Residual resistivity from the phase shifts at the Fermi level

Δρ = ħk_F n_i σ_tr/(ne²),   σ_tr = (4π/k_F²) S,   S = Σ (l + 1) sin²(δ_l − δ_(l+1)).   (1)

Here Δρ is the resistivity that n_i impurities per unit volume give to an electron gas of density n and Fermi wave number k_F at zero temperature. The transport cross section of one impurity is σ_tr, and the δ_l are its phase shifts at k_F. Every sum runs over l = 0, 1, 2, … The comments below derive (1) and apply it to an impurity with a d resonance.

1. On the premises

Units are SI, and the electron has charge −e and mass m.

(a) The host is jellium at zero temperature. Its electrons move independently, with energy ε = ħ²k²/(2m) and speed v = ħk/m. With both spins counted, n = k_F³/(3π²).

(b) Each impurity is static and acts through a spherical, spin-independent potential V(r). This potential includes the screening cloud, vanishes beyond a radius a, and may have any strength.

(c) The impurities are placed at random and are dilute: n_i a³ ≪ 1 and k_FΛ ≫ 1, where Λ is the transport mean free path. The occupations of the states obey a Boltzmann equation in which the scattering rates of different impurities add. We work to first order in n_i, so n and k_F keep their host values.

(d) There is no other scattering and no magnetic field. The electric field E is uniform and static and is kept to first order.

2. On how a phase shift becomes an amplitude

Beyond r = a the electron is free. At large r its radial function of angular momentum l is therefore proportional to sin(y + δ_l)/(kr), with y = kr − lπ/2. This defines δ_l up to a multiple of π. The incident plane wave has the large-r expansion

e^(ikz) → Σ (2l + 1) i^l P_l(cos θ) sin(y)/(kr),

where P_l is a Legendre polynomial and θ is measured from the incident direction z.

The scattering state must differ from the plane wave by an outgoing wave f(θ)e^(ikr)/r, so the incoming parts of the two must agree for each l. The incoming part of sin(y + δ_l) carries the factor e^(−iδ_l), which we cancel by multiplying that partial wave by e^(iδ_l). What remains after subtracting the plane wave is

e^(iδ_l) sin(y + δ_l) − sin y = e^(iδ_l) sin δ_l e^(iy).

Since i^l e^(iy) = e^(ikr), the amplitude is

f(θ) = (1/k) Σ (2l + 1) t_l P_l(cos θ),   t_l = e^(iδ_l) sin δ_l = (e^(2iδ_l) − 1)/(2i).   (2)

The outgoing flux through the area r²dΩ, divided by the incident flux density, is |f|²dΩ. Thus |f|² is the differential cross section.

3. On the missing Pauli factors

Let u be the unit vector along the wave vector, and g(ε, u) the occupation of a state. By premise (c), an electron is scattered into the solid angle dΩ′ around u′ at the rate n_i v|f(θ)|²dΩ′, where cos θ = u·u′. Its energy is unchanged because the impurity is static.

Write g and g′ for the occupations at u and u′. With blocking of filled final states, the gain is proportional to g′(1 − g) and the loss to g(1 − g′). Both have the same coefficient, because θ is unchanged when u and u′ are exchanged. The products gg′ cancel, and the collision term is linear:

C[g] = n_i v ∫ dΩ′ |f(θ)|² (g′ − g).   (3)

It vanishes for any isotropic occupation, including the equilibrium Fermi function g₀(ε).

4. On the weight 1 − cos θ

The field changes the energy of an electron at the rate −ev E·u. Put g = g₀ + g₁, with g₁ of first order in E. In the steady state the drift term equals the collision term:

−ev (E·u) dg₀/dε = C[g₁].   (4)

The left side is proportional to E·u, so try g₁ = b(ε) E·u. Split u′ into u cos θ and a part perpendicular to u. The cross section does not depend on the azimuth around u, so the perpendicular part integrates to zero in (3). Under the integral, E·u′ − E·u may then be replaced by −(1 − cos θ) E·u. This gives

C[g₁] = −g₁/τ,   1/τ = n_i v σ_tr,   σ_tr = ∫ dΩ |f(θ)|² (1 − cos θ).   (5)

The relaxation time τ has thus been derived from the collision integral, and (4) is solved by

g₁ = eτv (E·u) dg₀/dε.   (6)

A second solution would differ from (6) by a function w with C[w] = 0. Multiply this equation by w, integrate over u, and symmetrize in u and u′. The result is ∫∫ dΩ dΩ′ |f|²(w′ − w)² = 0, which forces w to be isotropic. Such a function carries no current, so (6) fixes the conductivity.

5. On why the phase shifts are taken at k_F

Let D(ε) = mk/(π²ħ²) be the density of states per unit volume for both spins, and let ⟨ ⟩ denote the average over directions. Using (6) and ⟨u(u·E)⟩ = E/3, the current density is

j = −e ∫ dε D v ⟨u g₁⟩ = (e²/3) E ∫ dε D v²τ (−dg₀/dε).

At zero temperature −dg₀/dε is a Dirac delta function at the Fermi energy ε_F. The integral therefore picks out D, v and τ at that energy, and with τ the phase shifts at k_F. The remaining factors combine to

D(ε_F) v_F²/3 = k_F³/(3π²m) = n/m.

Hence j = (ne²τ/m)E. Inverting the conductivity and inserting (5),

Δρ = m/(ne²τ) = m v_F n_i σ_tr/(ne²) = ħk_F n_i σ_tr/(ne²).   (7)

The mass has dropped out through mv_F = ħk_F. This is the first part of (1).

6. On why neighbouring partial waves interfere

Set x = cos θ, so that the solid-angle integral is 2π times an integral over x from −1 to 1. The Legendre polynomials are orthogonal, with ∫ P_l² dx = 2/(2l + 1). The term 1 in the weight 1 − cos θ therefore gives the total cross section

σ = ∫ dΩ |f|² = (4π/k²) Σ (2l + 1)|t_l|².   (8)

For the term cos θ, use the recurrence (2l + 1)xP_l = (l + 1)P_(l+1) + lP_(l−1). By orthogonality, the integral of x times two Legendre polynomials vanishes unless their orders differ by one, and then

∫ x P_l P_(l+1) dx = 2(l + 1)/[(2l + 1)(2l + 3)].

The denominator cancels the factors 2l + 1 and 2l + 3 that the two partial waves bring from (2). Each pair occurs twice in |f|², as t_l t_(l+1)* and as its complex conjugate, where the star denotes conjugation. Therefore

∫ dΩ |f|² cos θ = (4π/k²) Σ (l + 1) · 2 Re(t_l t_(l+1)*).   (9)

7. On completing the square

To match (8) to (9), split 2l + 1 into l + 1 and l. The part with coefficient l has no l = 0 term, so its index can be shifted by one:

Σ (2l + 1)|t_l|² = Σ (l + 1)(|t_l|² + |t_(l+1)|²).

Subtracting (9) from (8) now leaves a square in every term:

σ_tr = (4π/k²) Σ (l + 1)|t_l − t_(l+1)|².

In the second form of t_l in (2), the constant cancels from the difference. What is left is

|t_l − t_(l+1)| = |e^(2iδ_l) − e^(2iδ_(l+1))|/2 = |sin(δ_l − δ_(l+1))|.

At k = k_F this gives σ_tr = (4π/k_F²)S, the second part of (1). No step has used an expansion in V.

8. On reading the sum

Adding π to any phase shift leaves S unchanged, so (1) needs no choice of branch.

If the phase shifts vanish above l = L, the sum still contains the term (L + 1) sin²δ_L, which pairs the last nonzero phase shift with zero. If δ_0 to δ_L all equal δ, this is the whole sum, whereas the sum in (8) is (L + 1)² sin²δ. In that case σ_tr = σ/(L + 1).

A single nonzero phase shift δ_l enters with weight l through its lower neighbour and with weight l + 1 through its upper neighbour. Then

S = (2l + 1) sin²δ_l,   (10)

and σ_tr = σ. The two cross sections agree because P_l² is even in cos θ, which makes (9) vanish.

9. On the atomic fraction

Let the host have n_a atoms per unit volume, each giving Z_h electrons to the gas, and let a fraction c of them be replaced by impurities. Then n_i = cn_a and, to the order kept, n = Z_h n_a. The atomic density cancels from n_i/n = c/Z_h, and (1) becomes

Δρ = ρ₀S,   ρ₀ = 4πħc/(Z_h e²k_F).   (11)

The factor ħ/e² is a resistance and 1/k_F is a length, so ρ₀ is a resistivity.

The same substitution turns the condition on the mean free path into a condition on c. With Λ = v_Fτ = 1/(n_iσ_tr) and k_F³ = 3π²n,

k_FΛ = 3πZ_h/(4cS).   (12)

Premise (c) therefore requires cS ≪ Z_h.

10. On what ties the phase shifts to the valence

We add one premise.

(e) The impurity is an ion of valence Z that replaces a host ion of valence Z_h, and its excess charge is completely screened. Core electrons are counted with the ions, and V describes the valence electrons.

Put one impurity at the centre of a hard-walled sphere of large radius R, with the Fermi level fixed by the host. The radial function must vanish at the wall, so the levels near ε_F in channel l satisfy

kR − lπ/2 + δ_l(k) = pπ,

with p an integer. Counting requires a branch for δ_l, and we take the one that grows continuously from zero as V is switched on. For V = 0 the label p numbers the levels from the bottom. The levels of one radial equation are nondegenerate and cannot cross, so p keeps this meaning even if some levels become bound.

The number of levels below ε_F is then the integer part of [k_F R − lπ/2 + δ_l(k_F)]/π. Averaging R over an interval π/k_F replaces the integer part by its argument minus 1/2. Subtracting the same count for V = 0 leaves δ_l(k_F)/π extra levels. Each holds 2(2l + 1) electrons, and by premise (e) the extra electrons must balance the excess ionic charge:

Z − Z_h = (2/π) Σ (2l + 1)δ_l.   (13)

This is the Friedel sum rule. Its phase shifts are those of (1), taken at the same energy.

11. On the 5 and the 10 for a d resonance

We model a d resonance of energy ε_d and half-width Γ by the phase shift

δ_2(ε) = π/2 + arctan[(ε − ε_d)/Γ]

for ε near ε_F. The l = 2 term of (13) is the number of d electrons added to those of the unperturbed gas:

N_d = (10/π) δ_2(ε_F).

It lies between 0 and 10, and equals 5 when ε_d = ε_F. If all other phase shifts vanish, (10) gives S = 2 sin²δ_2 + 3 sin²δ_2, that is,

S = 5 sin²(πN_d/10),   Δρ = 5ρ₀ sin²(πN_d/10).   (14)

The 5 is the orbital degeneracy, and the 10 includes spin. The position and width of the resonance enter through the single number N_d. The resistivity reaches its maximum 5ρ₀ at half filling and is symmetric under N_d → 10 − N_d.

12. On which element sits at the maximum

Under the premise of (14), the sum rule leaves no freedom: N_d = Z − Z_h. The maximum is then at Z = Z_h + 5, which is Z = 8 in a trivalent host. A maximum at another valence requires phase shifts in other channels, and these also change S.

Allow δ_0 and δ_1 to be nonzero, and keep δ_l = 0 for l ≥ 3. The s and p channels then hold N_b extra electrons, a number that is negative when electrons are expelled. Equations (13) and (1) become

N_b = (2/π)(δ_0 + 3δ_1),   N_d = Z − Z_h − N_b,

S = sin²(δ_0 − δ_1) + 2 sin²(δ_1 − δ_2) + 3 sin²δ_2.   (15)

To find the maximum, write the last two squares with double angles. Their sum is 5/2 minus half the real part of e^(2iδ_2)(3 + 2e^(−2iδ_1)). Define A and φ by Ae^(iφ) = 3 + 2e^(2iδ_1), whose real part is positive, so that

A = √(13 + 12 cos 2δ_1),   φ = arctan[2 sin 2δ_1/(3 + 2 cos 2δ_1)].

With 2δ_2 = πN_d/5, this gives

S = sin²(δ_0 − δ_1) + 5/2 − (A/2) cos(πN_d/5 − φ).   (16)

For δ_0 = δ_1 = 0 we have A = 5 and φ = 0, and (14) is recovered. If δ_0 and δ_1 are held fixed along a series of impurities, S is largest where the cosine equals −1. This happens at N_d = 5 + 5φ/π, or at the valence

Z_max = Z_h + 5 + N_b + 5φ/π.   (17)

Two terms move the maximum. A negative N_b raises the d filling of every element, so half filling is reached at a smaller Z. For −π/2 < δ_1 < 0 the angle φ is negative, so interference between the p and d waves also places the maximum below half filling.

13. In numbers: a model of Ti to Ni in Al

Represent aluminium by jellium with Z_h = 3 and an assumed electron density n = 1.8 × 10²⁹ m⁻³. Take the atomic fraction c = 0.1 %. Then k_F = 17.5 nm⁻¹, and (11) gives ρ₀ = 9.85 × 10⁻¹⁰ Ω m. For each impurity, Z counts the 3d and 4s electrons and runs from 4 for Ti to 10 for Ni. Premise (b) treats each one as nonmagnetic.

For the s and p channels, take an assumed N_b = −1.5 for the whole series, with the further assumption δ_0 = δ_1. Both phase shifts then equal πN_b/8 = −0.589 rad. The columns N_d, S and Δρ follow from (15) and (11). The last column is the pure d result (14), for which N_b = 0 and N_d = Z − 3.

Impurity | Z | N_d | S | Δρ (Ω m) | Δρ, pure d (Ω m)
Ti | 4 | 2.5 | 3.42 | 3.37 × 10⁻⁹ | 4.70 × 10⁻¹⁰
V | 5 | 3.5 | 4.35 | 4.29 × 10⁻⁹ | 1.70 × 10⁻⁹
Cr | 6 | 4.5 | 4.58 | 4.51 × 10⁻⁹ | 3.22 × 10⁻⁹
Mn | 7 | 5.5 | 4.01 | 3.95 × 10⁻⁹ | 4.46 × 10⁻⁹
Fe | 8 | 6.5 | 2.86 | 2.82 × 10⁻⁹ | 4.93 × 10⁻⁹
Co | 9 | 7.5 | 1.58 | 1.55 × 10⁻⁹ | 4.46 × 10⁻⁹
Ni | 10 | 8.5 | 0.65 | 6.36 × 10⁻¹⁰ | 3.22 × 10⁻⁹

The largest sum in either model is S = 5, for which (12) gives k_FΛ = 1410. The condition k_FΛ ≫ 1 thus holds for every entry.

The pure d column peaks at Fe. With the assumed s and p phase shifts, A = 4.19 and φ = −0.456 rad, and (17) puts the maximum at Z_max = 5.77, nearest to Cr.

Compared with the pure d result (14), the resistivity from (16) peaks at a valence lower by 2.23, and its maximum falls from 5ρ₀ to 4.60ρ₀. The figure shows both against Z, treated as continuous, at Z_h = 3 and c = 0.1 %, with N_b = −1.5 and δ_0 = δ_1 held fixed in (16). The s and p phase shifts raise Δρ from Ti to Cr and lower it from Mn to Ni.

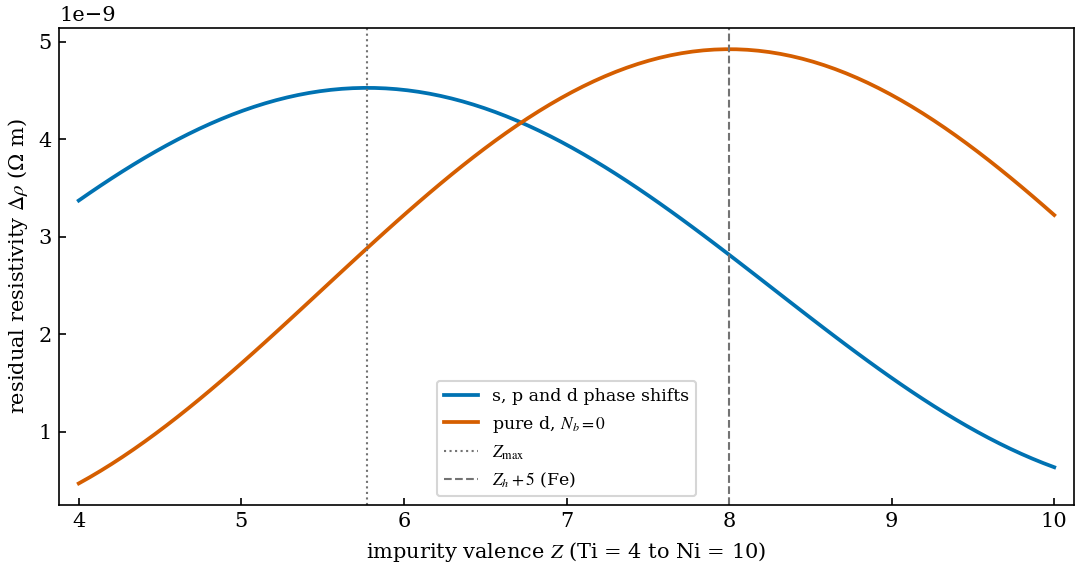

The position of this peak is a result of the model and depends on N_b. For −2 ≤ N_b ≤ 0 we have cos 2δ_1 ≥ 0, so dφ/dδ_1 = 4(2 + 3 cos 2δ_1)/A² is positive and Z_max rises steadily with N_b. Since (16) is symmetric about its maximum, Cr has the largest resistivity of the series when Z_max lies between 11/2 and 13/2. Within that interval of N_b, solving (17) shows this to be the case from N_b = -1.69 to N_b = -1.00.

At the assumed N_b = −1.5, the model gives Cr a transport cross section of 0.188 nm² and a residual resistivity of 4.51 × 10⁻⁹ Ω m at c = 0.1 %, which is 7.1 times its value for Ni.